# Neighbour charging current in a floating virtual-ground row

**Result.** One bit line steps from 0 to $V$ at $t=0$. Beside it lies a long row of floating, initially discharged bit lines of capacitance $C$, joined by on-cells of resistance $R$. The sneak current from the driven line into the row is

$$i(t)=\frac{V}{R}\,e^{-2u}\left[I_0(2u)+I_1(2u)\right],\qquad u=\frac{t}{RC},$$

and for $t\gg RC$ it tends to $V\sqrt{C/(\pi R t)}$. Here $I_m$ is the modified Bessel function of the first kind, and $i$ is positive when it leaves the driven line. The comments below supply the steps behind these two formulas.

## Comments on the circuit

**Beside "a row of on-cells".** Number the driven line 0 and the floating lines $1,2,3,\dots$ outward. One conducting cell joins each pair of neighbours and is taken as a linear resistor $R$. Each floating line has capacitance $C$ to a fixed potential and no other connection. Kirchhoff's current law at line $n\ge1$, written with $u=t/(RC)$, gives

$$\frac{dv_n}{du}=v_{n-1}-2v_n+v_{n+1},\qquad v_0=V,\qquad v_n(0)=0 .$$

The wanted current crosses the first cell:

$$i=\frac{V-v_1}{R}.$$

**Beside "the sneak current".** The row lies on one side of line 0. Let the cell being read lie on the other side, with its far bit line grounded. The driver of line 0 then supplies the read current plus $i$, so a sense circuit that measures the driver current includes $i$ in its reading. If a second, identical floating row were connected to line 0, the fixed potential $v_0=V$ would decouple the two rows, and their total sneak current would be $2i$.

**Beside "the solution".** An unlimited row needs a condition at its far end, and bounded potentials supply it. Suppose two bounded solutions existed. Their difference $d_n$ starts at zero and has $d_0=0$. Let $M(u)$ be the largest bound on $|d_n|$ up to time $u$. Integrating the circuit equation gives

$$M(u)\le4\int_0^uM(u')\,du',$$

and Grönwall's inequality forces $M=0$. The bounded solution is therefore unique, and both derivations below must find the same one.

## First derivation: transform in time

**Beside "take the Laplace transform".** For $p>0$ define $\hat v_n(p)=\int_0^\infty e^{-pu}v_n(u)\,du$. The lines start discharged, so the derivative contributes $p\hat v_n$ without an initial term:

$$p\,\hat v_n=\hat v_{n-1}-2\hat v_n+\hat v_{n+1},\qquad \hat v_0=\frac Vp .$$

The trial form $\hat v_n\propto\lambda^n$ requires

$$\lambda+\frac1\lambda=2+p .$$

**Beside "discard one root".** The two roots have product 1 and a sum larger than 2. They are real and positive, with one below 1 and the other above 1. A bounded $v_n$ has a transform that is bounded in $n$, which excludes the root above 1. The remaining root is

$$\lambda=1+\frac p2-\frac12\sqrt{p(p+4)},\qquad \hat v_n=\frac Vp\lambda^n .$$

The transform of the current is then $(V/R)F(p)$ with

$$F(p)=\frac{1-\lambda}{p}=\frac12\left[\sqrt{\frac{p+4}{p}}-1\right].$$

**Beside "invert the transform".** The inversion can be done with one elementary integral. For $a>2$, the substitution $s=\tan(\theta/2)$ gives

$$\int_0^\pi\frac{d\theta}{a-2\cos\theta}
=\int_0^\infty\frac{2\,ds}{(a-2)+(a+2)s^2}
=\frac{\pi}{\sqrt{a^2-4}} .$$

Set $a=p+2$. Then $a^2-4=p(p+4)$ and $\sqrt{(p+4)/p}=(a+2)/\sqrt{a^2-4}$, so

$$F(p)=\frac1\pi\int_0^\pi\frac12\left[\frac{a+2}{a-2\cos\theta}-1\right]d\theta
=\frac1\pi\int_0^\pi\frac{1+\cos\theta}{p+2-2\cos\theta}\,d\theta .$$

The fraction $1/(p+2-2\cos\theta)$ is the transform of $e^{-(2-2\cos\theta)u}$. Since the integrand is non-negative, Tonelli's theorem allows the integrals over $u$ and $\theta$ to be exchanged. Two continuous bounded functions with equal Laplace transforms are equal. Hence $i=(V/R)f(u)$ with

$$f(u)=\frac1\pi\int_0^\pi(1+\cos\theta)\,e^{-2u+2u\cos\theta}\,d\theta .$$

**Beside "Bessel functions appear".** For integer $m$,

$$I_m(z)=\frac1\pi\int_0^\pi e^{z\cos\theta}\cos(m\theta)\,d\theta .$$

The term 1 in the bracket $(1+\cos\theta)$ produces $I_0(2u)$, and the term $\cos\theta$ produces $I_1(2u)$. This gives

$$f(u)=e^{-2u}[I_0(2u)+I_1(2u)],$$

which is the stated current.

**Beside "late decay".** Put $x=2-2\cos\theta$ for the relaxation rate in units of $1/(RC)$. Then $1+\cos\theta=(4-x)/2$ and $d\theta=dx/\sqrt{x(4-x)}$, so

$$f(u)=\frac1{2\pi}\int_0^4\sqrt{\frac{4-x}{x}}\;e^{-xu}\,dx .$$

The rates extend down to zero, which is why no single exponential governs the tail. With $y=xu$,

$$\sqrt u\,f(u)=\frac1{2\pi}\int_0^{4u}\sqrt{\frac{4-y/u}{y}}\;e^{-y}\,dy .$$

The integrand is bounded by $2y^{-1/2}e^{-y}$ and tends to that function as $u\to\infty$. Dominated convergence and $\int_0^\infty y^{-1/2}e^{-y}dy=\sqrt\pi$ give $\sqrt u\,f\to1/\sqrt\pi$. Therefore

$$i(t)\to\frac VR\sqrt{\frac{RC}{\pi t}}=V\sqrt{\frac{C}{\pi Rt}} .$$

The same bound shows that $i(t)$ lies below this late law at every $t>0$.

## Second derivation: mirror the row

**Beside "subtract the final state".** This route stays in the time domain. Let $w_n=V-v_n$ be the voltage still missing on line $n$. It obeys the same difference equation, with $w_0=0$ and $w_n(0)=V$ for $n\ge1$. The current is $i=w_1/R$.

**Beside "add image lines".** Continue the row to negative $n$ with $w_{-n}=-w_n$. At line 0 the right side of the equation becomes $w_{-1}-2w_0+w_1=0$, so $w_0$ stays at zero without a driver. The half row with a driven end has become a full row with the starting values

$$w_m(0)=V\ (m\ge1),\qquad w_0(0)=0,\qquad w_m(0)=-V\ (m\le-1).$$

**Beside "the response to one charged line".** Let $G_n(u)$ solve the full-row equation with $G_0(0)=1$ and all other starting values zero. Form $g(z,u)=\sum_nG_n(u)z^n$ on the circle $|z|=1$. The difference equation turns into

$$\frac{\partial g}{\partial u}=\left(z+\frac1z-2\right)g,\qquad g(z,0)=1,$$

with the solution $g=e^{-2u}e^{uz}e^{u/z}$. For $n\ge0$, the coefficient of $z^n$ collects the products of $(uz)^{k+n}/(k+n)!$ and $(u/z)^k/k!$:

$$G_n(u)=e^{-2u}\sum_{k=0}^\infty\frac{u^{2k+n}}{k!\,(k+n)!}=e^{-2u}I_n(2u).$$

Exchange of $z$ and $1/z$ leaves $g$ unchanged, so $G_{-n}=G_n$. Setting $z=1$ gives $\sum_nG_n=1$, and each $G_n$ is positive for $u>0$.

**Beside "superpose".** The bounded starting values and the convergent sum of $G_n$ permit

$$w_n(u)=\sum_mG_{n-m}(u)\,w_m(0),\qquad |w_n|\le V .$$

For line 1, the real lines contribute with $+V$ and the image lines with $-V$:

$$w_1=V\sum_{m=1}^\infty\left(G_{1-m}-G_{1+m}\right)
=V\left(\sum_{k=0}^\infty G_k-\sum_{k=2}^\infty G_k\right)=V(G_0+G_1).$$

Everything beyond $k=1$ cancels. Division by $R$ gives

$$i=\frac VR\,e^{-2u}[I_0(2u)+I_1(2u)] .$$

**Beside "late decay", again.** For fixed $m$ and real $z\to\infty$, Hankel's expansion reads

$$e^{-z}I_m(z)=\frac1{\sqrt{2\pi z}}\left[1-\frac{4m^2-1}{8z}+O(z^{-2})\right].$$

Set $z=2u$ and add the cases $m=0$ and $m=1$:

$$f(u)=\frac1{\sqrt{\pi u}}\left[1-\frac1{16u}+O(u^{-2})\right].$$

The leading term is the late law found before. The next term is negative, in accord with the upper bound from the first derivation.

## Comments on sensing time

**Beside "wait longer".** The Bessel relations $I_0'(z)=I_1(z)$ and $I_1'(z)=I_0(z)-I_1(z)/z$ give

$$\frac{df}{du}=-\frac{G_1}{u},\qquad
\frac{d\ln f}{d\ln u}=-\frac{I_1(2u)}{I_0(2u)+I_1(2u)} .$$

The integral form of $I_m$ shows $I_0(z)-I_1(z)>0$ for $z>0$. The logarithmic slope therefore lies between $-1/2$ and 0. A delay longer by a factor $k>1$ lowers the sneak current by a factor below $\sqrt k$, and halving the current takes more than four times the delay.

**Beside "10 ns or 100 ns".** Consider a model row with an assumed step $V=$ 1 V, an assumed cell resistance $R=$ 20 kΩ and an assumed line capacitance $C=$ 200 fF. Its time constant is $RC=$ 4 ns, and its initial current is $V/R=$ 50 µA.

| Time after step (ns) | $u$ | Sneak current (µA) | Late law (µA) | $v_1$ (V) |
|---|---|---|---|---|
| 10 | 2.50 | 17.4 | 17.8 | 0.652 |
| 100 | 25 | 5.63 | 5.64 | 0.887 |

The later reading has a sneak current smaller by a factor of 3.09, which is below $\sqrt{10}$ as the slope requires. The late law overstates the model current by 2.7 % at the earlier time and by 0.25 % at the later time.

Time $t$ after the step is varied on logarithmic axes, with $V=$ 1 V, $R=$ 20 kΩ and $C=$ 200 fF held fixed, and the sneak current is plotted with its late law. The current starts near $V/R$, falls clearly below it by $t=RC$, and then approaches the late law from below.

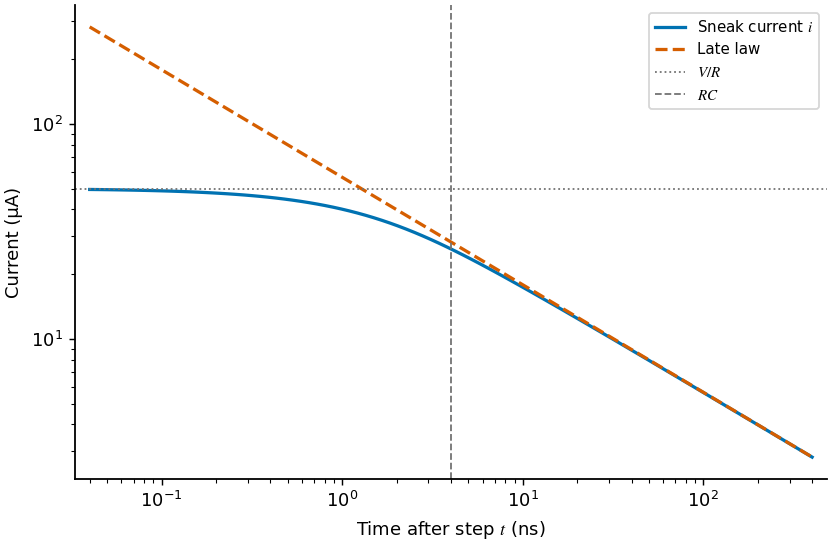

**Beside "a long row".** A finite model shows what length suffices for these two readings. Take 30 floating lines and leave the far end open, so that the last line has one cell attached. The matrix exponential of this finite circuit gives 17.4 µA and 5.63 µA. These agree with the unlimited row to the printed figures.

**Beside "charging current".** The charge delivered to the row follows by integration:

$$Q(t)=\int_0^t i\,dt'=CV\left\{2u f(u)-\frac12\left[1-e^{-2u}I_0(2u)\right]\right\}.$$

To check it, use $d(2uf)/du=2f-2G_1=2G_0$ and $d(G_0/2)/du=G_1-G_0$. Their sum is $G_0+G_1=f$, and the brace vanishes at $u=0$. The model row has taken 266 fC by the earlier reading and 1030 fC by the later one. The charge keeps growing while the current falls, because more distant lines continue to fill.

## What each route assumes

**Both routes.** The cells are equal linear resistors that stay on. The floating lines have equal, constant capacitances to a fixed potential, with no capacitance between lines and no leakage. The driven line follows an ideal step, the row is unlimited on one side, and the potentials remain bounded.

**The transform route.** It uses constant $R$ and $C$, so that the equations keep constant coefficients in time. It uses discharged lines to remove the initial term, and uniqueness of the Laplace transform to return to $t$. The step enters through $\hat v_0=V/p$ alone. For another bounded drive that has a transform $\hat v_0(p)$, the same root gives the current transform $(1-\lambda)\hat v_0/R$.

**The mirror route.** It uses a constant $V$ after the step, so that $w_n$ obeys an equation without a source. It uses equal cells and lines, so that the image row continues the real one, and a convergent superposition. Discharged lines enter in the final sum alone. For other bounded starting potentials $v_m(0)$, the same images give

$$i=\frac1R\sum_{m=1}^\infty\left(G_{m-1}-G_{m+1}\right)\left[V-v_m(0)\right].$$

With $v_m(0)=0$ this sum returns to $V(G_0+G_1)/R$.